Permanent dipole in a cavity mode: displaced oscillator and Fock-basis truncation error

Premises and conventions

(i) One lossless field mode of angular frequency ω, real unit polarisation vector u and effective volume V couples to a molecule in the electric-dipole approximation. In SI units the coupling vector is λ = u/√(ε₀V), so that its product with a dipole moment is the square root of an energy. The atomic unit of λ is √Eₕ/(ea₀), with Eₕ the hartree, e the elementary charge and a₀ the Bohr radius.

(ii) The molecule consists of charges eᵢ at positions rᵢ, with net charge Q = Σ eᵢ. Its dipole μ = Σ eᵢrᵢ is treated as a fixed vector, not as an operator: the molecule does not rotate or polarise, and its dipole does not fluctuate. Its internal energy is a constant, set to zero.

(iii) The Hamiltonian is the length form of the Pauli–Fierz Hamiltonian, with the dipole self-energy included:

H = p²/2 + (ωq − λ·μ)²/2,  [q, p] = iħ.  (1)

The ladder operators, with [a, a†] = 1, are defined by q = √(ħ/(2ω)) (a + a†) and p = i√(ħω/2) (a† − a). The eigenstates |n⟩ of a†a form the untransformed Fock basis.

(iv) Truncation at a highest occupation N means diagonalising the matrix ⟨m|H|n⟩ with m, n = 0, …, N. The truncation error ΔE(N) is the lowest eigenvalue of this matrix minus the ground-state energy of H.

Statement

Define

z = λ·μ/√(2ħω),  s = z²,  P(n) = e^(−s) sⁿ/n!,  (2)

and, with both sums running over n = 0, …, N,

F(N) = Σ P(n),  G(N) = Σ P(n) (N + 1)/(N + 1 − n).  (3)

Under premises (i) to (iv) the following hold.

A. The levels of H are ħω(m + ½), m = 0, 1, 2, …, for every μ. The ground state is the coherent state |z⟩, with energy ħω/2.

B. The Fock populations of the ground state are the Poisson probabilities P(n), with mean and variance z².

C. A basis containing the vacuum alone has the error

ΔE(0) = ħωz² = (λ·μ)²/2.  (4)

D. For z ≠ 0 and any N,

sP(N)/G(N) ≤ ΔE(N)/(ħω) ≤ sP(N)/F(N).  (5)

The ratio of the upper to the lower bound is at most 1 + s, and it tends to 1 as N → ∞ at fixed s.

E. The error is at least ħω times the population that the basis omits:

ΔE(N)/(ħω) ≥ 1 − F(N).  (6)

For large z², an error small compared with ħω therefore requires N to exceed z² by an amount large compared with |z|.

F. Moving the coordinate origin to the point R changes z into

z′ = z − Q λ·R/√(2ħω).  (7)

The spectrum is unchanged. For Q ≠ 0 the populations and the truncation error depend on the origin; for Q = 0 they do not.

Proof

Step 1. Completing the square

Expanding (1) gives a free oscillator, a bilinear coupling and the self-energy. Inserting q, p and the definition of z turns them into

p²/2 + ω²q²/2 = ħω(a†a + ½),

−ωq λ·μ = −√(ħω/2) (λ·μ)(a + a†) = −ħωz(a + a†),

(λ·μ)²/2 = ħωz².

Since z is a real number, their sum factorises:

H = ħω(h + ½),  h = (a† − z)(a − z).  (8)

Step 2. Spectrum and ground state (A)

For real x let D(x) = exp[x(a† − a)]. The exponent is anti-Hermitian, so D(x) is unitary. The derivative of D(x) a D†(x) with respect to x is D(x)[a† − a, a]D†(x) = −1. Integrating from x = 0 gives

D(x) a D†(x) = a − x.  (9)

Equation (9) and its adjoint give h = D(z) a†a D†(z). Hence h has the eigenvalues m = 0, 1, 2, … of a†a, with eigenstates D(z)|m⟩, and μ drops out of the energies. The ground state |z⟩ = D(z)|0⟩ obeys

(a − z)|z⟩ = D(z) a|0⟩ = 0.

It is thus an eigenstate of a with eigenvalue z, which is the definition of a coherent state. Its wave function is proportional to exp[−(ωq − λ·μ)²/(2ħω)], the vacuum Gaussian centred at q = λ·μ/ω.

Step 3. Populations (B)

Write |z⟩ = Σ cₙ|n⟩. Because a|n⟩ = √n |n − 1⟩, the eigenvalue equation reads

√(n + 1) cₙ₊₁ = z cₙ.  (10)

Iteration gives cₙ = c₀zⁿ/√(n!). Normalisation requires |c₀|² e^s = 1, so |cₙ|² = P(n). From nP(n) = sP(n − 1) follow ⟨n⟩ = s and ⟨n(n − 1)⟩ = s². The variance is s² + s − s² = s.

In this state the three terms of Step 1 have the mean values ħω(s + ½), −2ħωs and ħωs. The coupling cancels the self-energy and the energy of the occupied Fock levels together, leaving ħω/2.

Step 4. The vacuum alone (C)

For N = 0 the matrix has the single element ⟨0|H|0⟩. The operators a†a and a + a† both have zero mean in the vacuum, so this element is ħω/2 + ħωz². Subtracting ħω/2 gives (4). The error is the uncancelled self-energy, and at fixed λ it is independent of ω.

Step 5. The truncated matrix

Let S be the space spanned by |0⟩, …, |N⟩. By (8), the matrix of h in S is tridiagonal:

⟨n|h|n⟩ = n + s,  ⟨n|h|n + 1⟩ = ⟨n + 1|h|n⟩ = −z√(n + 1).  (11)

Call its lowest eigenvalue η = ΔE(N)/(ħω). The operator a maps S into itself. If B denotes the restriction of a − z to S, the matrix (11) is therefore B†B, and the Rayleigh–Ritz principle gives

η = min ‖Bψ‖²/‖ψ‖² over nonzero ψ in S.  (12)

Raising N enlarges S, so the error cannot increase with N. The matrix B is triangular with −z on its diagonal. For z ≠ 0 it is invertible, and all eigenvalues of B†B are positive: no finite N removes the error.

Step 6. Upper bound (D)

Take as trial vector the part of |z⟩ that lies in S, φ = c₀|0⟩ + … + c_N|N⟩, for which ‖φ‖² = F(N). For n < N the component of Bφ along |n⟩ is √(n + 1) cₙ₊₁ − zcₙ, which vanishes by (10). The component along |N⟩ is −zc_N, because φ has no |N + 1⟩ term. Thus ‖Bφ‖² = sP(N), and (12) gives the upper bound in (5).

Step 7. Lower bound (D)

The trace T of (B†B)⁻¹ is the sum of the reciprocals of positive eigenvalues, one of which is η. Hence T ≥ 1/η, or η ≥ 1/T.

On S the power a^(N+1) is zero, so the geometric series for the inverse terminates:

B⁻¹ = −(1/z + a/z² + … + a^N/z^(N+1)).

Its nonzero elements are ⟨j|B⁻¹|n⟩ = −√(n!/j!)/z^(n−j+1), for 0 ≤ j ≤ n ≤ N. The trace T is the sum of their squares. Collect the terms with the same k = n − j + 1, where k = 1, …, N + 1. For each k the index j runs from 0 to N + 1 − k, and the hockey-stick identity for binomial coefficients gives

Σ (j + k − 1)!/j! = (N + 1)!/[k (N + 1 − k)!].

Multiply by s^(−k), sum over k, and relabel with n = N + 1 − k, which runs from 0 to N:

T = [N!/s^(N+1)] Σ (sⁿ/n!) (N + 1)/(N + 1 − n) = G(N)/[sP(N)].

The inequality η ≥ 1/T is now the lower bound in (5).

Step 8. Distance between the bounds (D)

The ratio of the bounds is G(N)/F(N). Subtracting the sums (3) and using nP(n) = sP(n − 1) gives

G(N) − F(N) = s Σ P(m)/(N − m),  m = 0, …, N − 1.

Each denominator is at least 1, so the difference is at most sF(N) and the ratio is at most 1 + s. As N → ∞ at fixed s, each term tends to zero and is bounded by the summable P(m). The difference then vanishes by dominated convergence, while F(N) → 1. Both sums tend to 1, and the error has the asymptotic form

ΔE(N) ∼ ħω e^(−s) s^(N+1)/N!.

Step 9. Required size of the basis (E)

Let ψ be the normalised vector that attains the minimum in (12), and expand it in the eigenstates of the full operator h. The state |z⟩ has eigenvalue 0 and every other eigenvalue is at least 1, so

η = ⟨ψ|h|ψ⟩ ≥ 1 − |⟨z|ψ⟩|².

Since ψ lies in S, ⟨z|ψ⟩ = ⟨φ|ψ⟩. The Cauchy–Schwarz inequality gives |⟨φ|ψ⟩|² ≤ F(N), which proves (6).

The Poisson distribution has mean s and standard deviation |z|. Let s → ∞ with (N − s)/|z| → x. By the central limit theorem,

1 − F(N) → ½ erfc(x/√2).

A basis cut at the mean, x = 0, has in this limit an error of at least ħω/2. An error below δħω requires ½ erfc(x/√2) ≤ δ, and the smallest x that satisfies this grows without limit as δ → 0.

Step 10. Change of origin (F)

Measured from the new origin, the positions are rᵢ − R and the dipole is μ′ = μ − QR. Inserting μ′ in (2) gives (7). By (8) and (9), the new Hamiltonian is

H′ = D(z′ − z) H D†(z′ − z),

which has the same spectrum as H. For Q = 0 we have z′ = z, and nothing changes.

For Q ≠ 0, z′ takes every real value as R moves along λ, and it vanishes on the plane Qλ·R = λ·μ. The mean occupation ⟨a†a⟩ = z′² can thus be given any non-negative value by the choice of origin. The truncation error can be made arbitrarily large as well. A normalised ψ in S has ‖aψ‖ ≤ √N, so the triangle inequality applied to (12) gives

η ≥ (|z′| − √N)²  for z′² ≥ N.

The displaced basis D(z′)|n⟩ removes this dependence. By Step 2 it diagonalises H′, and its first member alone gives the energy ħω/2 for every dipole, charge and origin.

Numerical illustration

Model a LiF molecule as a neutral fixed dipole of assumed magnitude 6.3 D, parallel to λ. The results below are those of this model. Take λ = 0.05 atomic units and ħω = 2 eV. In atomic units μ = 2.479 and ħω = 0.07350, so (2) gives

z = 0.323,  z² = 0.104.

The populations of the first three Fock states are P(0) = 0.901, P(1) = 0.0941 and P(2) = 0.00492. The ground-state energy is 1 eV, and by (4) the vacuum alone overestimates it by 0.209 eV.

To display the origin dependence, give the same model an assumed net charge Q = 1 e, keeping its dipole about the original origin. Then move the origin by 10 Å in the direction opposite to λ. Equation (7) gives z′ = 2.79 and z′² = 7.77.

The tables list ΔE(N) from diagonalising (11), between the bounds (5). All energies are in meV.

Neutral model, any origin:

N | lower bound | ΔE(N) | upper bound
0 | 209.0 | 209.0 | 209.0
1 | 18.06 | 18.20 | 19.77
2 | 0.9723 | 0.9730 | 1.028
3 | 0.03451 | 0.03452 | 0.03578

Charged model, shifted origin:

N | lower bound | ΔE(N) | upper bound
0 | 1.554 × 10⁴ | 1.554 × 10⁴ | 1.554 × 10⁴
3 | 3161 | 6015 | 1.037 × 10⁴
8 | 802.9 | 1342 | 3462
22 | 0.1444 | 0.1444 | 0.2272
23 | 0.05012 | 0.05012 | 0.07675

An error below 0.1 meV is first reached at N = 3 for the neutral model and at N = 23 for the charged model with the shifted origin. In the latter, cutting the basis at N = 8, the integer nearest to z′², leaves an error of 1.34 eV. In both cases a single displaced state gives the ground-state energy of 1 eV with no truncation error.

The plot below follows the charged model as the origin is moved opposite to λ, at fixed Q = 1 e, λ = 0.05 atomic units and ħω = 2 eV, and shows ΔE(0) together with ΔE(3) and its bounds (5) and (6). The basis with N = 3 meets the target of 0.1 meV at the original origin, but its error grows from 0.0345 meV to 6.01 eV over a shift of 10 Å, although the spectrum of H does not change. The bounds (5) nearly coincide at small shifts and separate as z′² grows, while the weaker bound (6) levels off towards ħω.

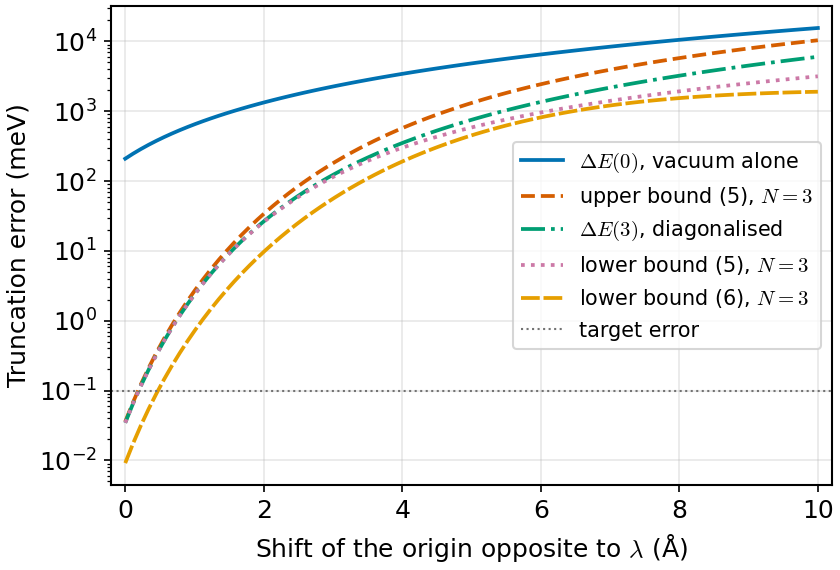

